# Depth in electrochemical C–V profiling: limits and scaling

Electrochemical capacitance–voltage profiling alternates anodic dissolution with a capacitance measurement through the same electrolyte contact. The results below rest on four premises.

- The contact is planar, with one area $A$ for etching and measurement.
- All the etch current $I$ dissolves material, at $z$ elementary charges $q$ per formula unit. Molar mass $M$, density $\rho$ and permittivity $\varepsilon$ are uniform.
- The p-type semiconductor has singly ionised acceptors. It is empty of holes to a distance $W$ below the etched surface and neutral beyond.
- During measurement the interface acts as a fixed series capacitance $c_H$ per area. The total potential drop $U>0$ is counted from flat band.

## The depth law

A charge $Q=\int I\,dt$ dissolves $Q/(zF)$ moles, where $F$ is the Faraday constant. Each mole occupies $M/\rho$, so the surface recedes by

$$W_r=\frac{M}{zF\rho A}\int I\,dt .$$

**Predict:** which depth does the capacitance probe?

Let $N_a(s)$ be the acceptor density a distance $s$ below the etched surface, and let $\ell=\varepsilon/c_H$. Gauss's law gives

$$U=\frac q\varepsilon\int_0^W (s+\ell)\,N_a(s)\,ds .$$

Widening the layer uncovers a charge of magnitude $qAN_a(W)\,dW$ at its edge and costs $dU=(q/\varepsilon)(W+\ell)N_a(W)\,dW$. Their ratio is the measured capacitance, $C_m=\varepsilon A/(W+\ell)$. Removing the series term leaves the depletion capacitance $C=\varepsilon A/W$. The probed edge therefore lies at

$$\boxed{x=W_r+W,\qquad W=\frac{\varepsilon A}{C}}$$

below the original surface. Using $C_m$ in place of $C$ overestimates $x$ by $\ell$.

## Dimensional analysis

Take $N_a=Ne^{-s/L}$, with $L\to\infty$ for uniform doping.

**Predict:** how many dimensionless ratios control the depth?

The inputs enter through four lengths: $W_r$, $\ell$, $L$ and $W_0=\sqrt{2\varepsilon U/(qN)}$. Three ratios remain:

$$\frac{x}{W_0}=\frac{W_r}{W_0}+f(h,g),\qquad h=\frac{\ell}{W_0},\quad g=\frac{W_0}{L},$$

where $f=W/W_0$ solves the voltage equation.

## A model contact layer

Model a Zn-doped $\mathrm{In}_y\mathrm{Ga}_{1-y}\mathrm{As}$ layer with $y$ = 0.53 and thickness $d$ = 200 nm. Given atomic masses of 114.82, 69.72 and 74.92 amu for In, Ga and As yield $M$ = 168.5 g/mol.

Assume $\rho$ = 5.5 g/cm³, $\varepsilon/\varepsilon_0$ = 14, $z$ = 6, $c_H$ = 0.2 F/m² and $N$ = 2.0 × 10¹⁹ cm⁻³. Measure at $U$ = 0.5 V and etch at $j=I/A$ = 1 mA/cm². All resulting numbers belong to this model, beginning with $\ell$ = 0.620 nm.

## Doping and bias

For uniform doping the voltage equation is $W^2+2\ell W=W_0^2$, so $f=\sqrt{1+h^2}-h$, with $h\propto\sqrt{N/U}$.

**Predict:** does $W$ keep falling as $N^{-1/2}$?

Expanding the root in each limit gives

$$W=W_0\left(1-h+\frac{h^2}{2}+\dots\right),\qquad h\ll1,$$

$$W=\frac{c_HU}{qN}\left(1-\frac1{4h^2}+\dots\right),\qquad h\gg1.$$

At large $h$ the interface takes most of the voltage and fixes the charge, so $W\propto1/N$. The leading terms meet at $h=1/2$, that is, at

$$N_H=\frac{c_H^2U}{2q\varepsilon}.$$

Here $N_H$ = 5.04 × 10²⁰ cm⁻³, which puts the model layer on the small-$h$ side.

The full root $W$ is compared with its two leading terms, $W_0$ and $c_HU/(qN)$, as $N$ varies at fixed $U$ = 0.5 V, $c_H$ = 0.2 F/m² and $\varepsilon/\varepsilon_0$ = 14. On logarithmic axes its slope steepens gradually from $-1/2$ towards $-1$ as the model is continued formally past $N_H$. Both terms overestimate $W$, and where they meet the root is only 0.62 times their common value.

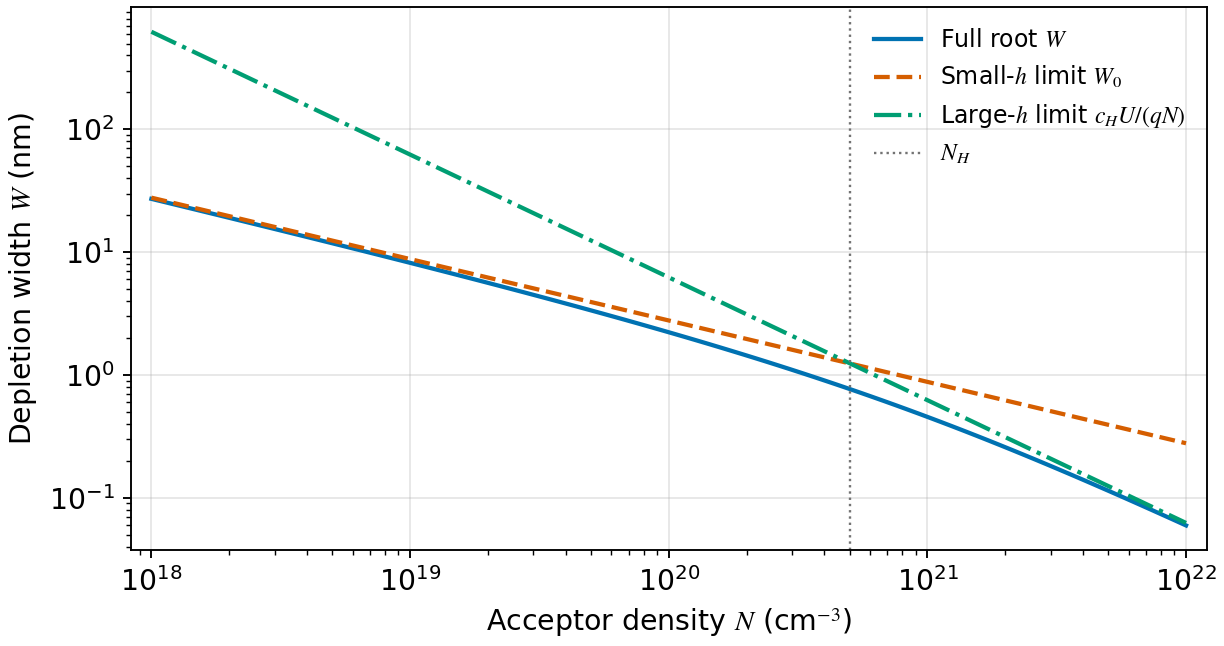

## Etch time

At constant current the surface recedes at $v=Mj/(zF\rho)$ = 0.529 nm/s. For uniform doping and fixed $U$, define $u=W_r/W=t/t_\times$, with crossover time $t_\times=W/v$. Then

$$x=W(1+u)=vt\left(1+\frac1u\right).$$

Early on, depletion sets the depth, with relative correction $u$. Later, dissolution sets it, with relative correction $1/u$. Heavier doping brings the crossover forward:

| $N$ (cm⁻³) | $h$ | $W$ (nm) | $t_\times$ (s) |
|---|---|---|---|
| 1.0 × 10¹⁸ | 0.0223 | 27.2 | 51.4 |
| 2.0 × 10¹⁹ | 0.0997 | 5.63 | 10.6 |
| 2.0 × 10²⁰ | 0.315 | 1.44 | 2.72 |

In the model layer (middle row), the edge reaches $x=d$ after $(d-W)/v$ = 367 s.

**Predict:** does overestimating $A$ make the inferred depth larger or smaller?

At fixed $Q$ and $C$, $W\propto A$ while $W_r\propto1/(zA)$. Hence

$$\frac{\partial\ln x}{\partial\ln A}=\frac{1-u}{1+u},\qquad \frac{\partial\ln x}{\partial\ln z}=-\frac{u}{1+u}.$$

The area sensitivity runs from $1-2u$ at small $u$ to $-1+2/u$ at large $u$. It changes sign at the crossover, where an area error cancels to first order. At $x=d$ the two sensitivities are −0.944 and −0.972.

## Doping gradient

Set $\ell=0$ to isolate the gradient, and write $w=W/L$. The voltage equation becomes

$$\frac{g^2}{2}=1-(1+w)e^{-w}.$$

**Predict:** can an exponential tail support any voltage?

For small $w$ the right side is $w^2/2-w^3/3+\dots$, so

$$W=W_0\left(1+\frac g3+\dots\right).$$

An assumed $L$ = 20 nm gives $g$ = 0.311. These two terms yield 6.86 nm, against 6.97 nm from the numerical root.

The right side stays below 1, so a solution requires $g<\sqrt2$. With $\delta=1-g^2/2$, the equation reads $w=\ln(1/\delta)+\ln(1+w)$. Iterating once for $\delta\to0$ gives

$$W\simeq L\left[\ln\frac1\delta+\ln\ln\frac1\delta\right].$$

The probed depth thus diverges logarithmically as $L$ falls to $W_0/\sqrt2$, here 4.40 nm. A steeper tail is fully depleted before the drop reaches $U$, leaving no depletion edge to define $x$.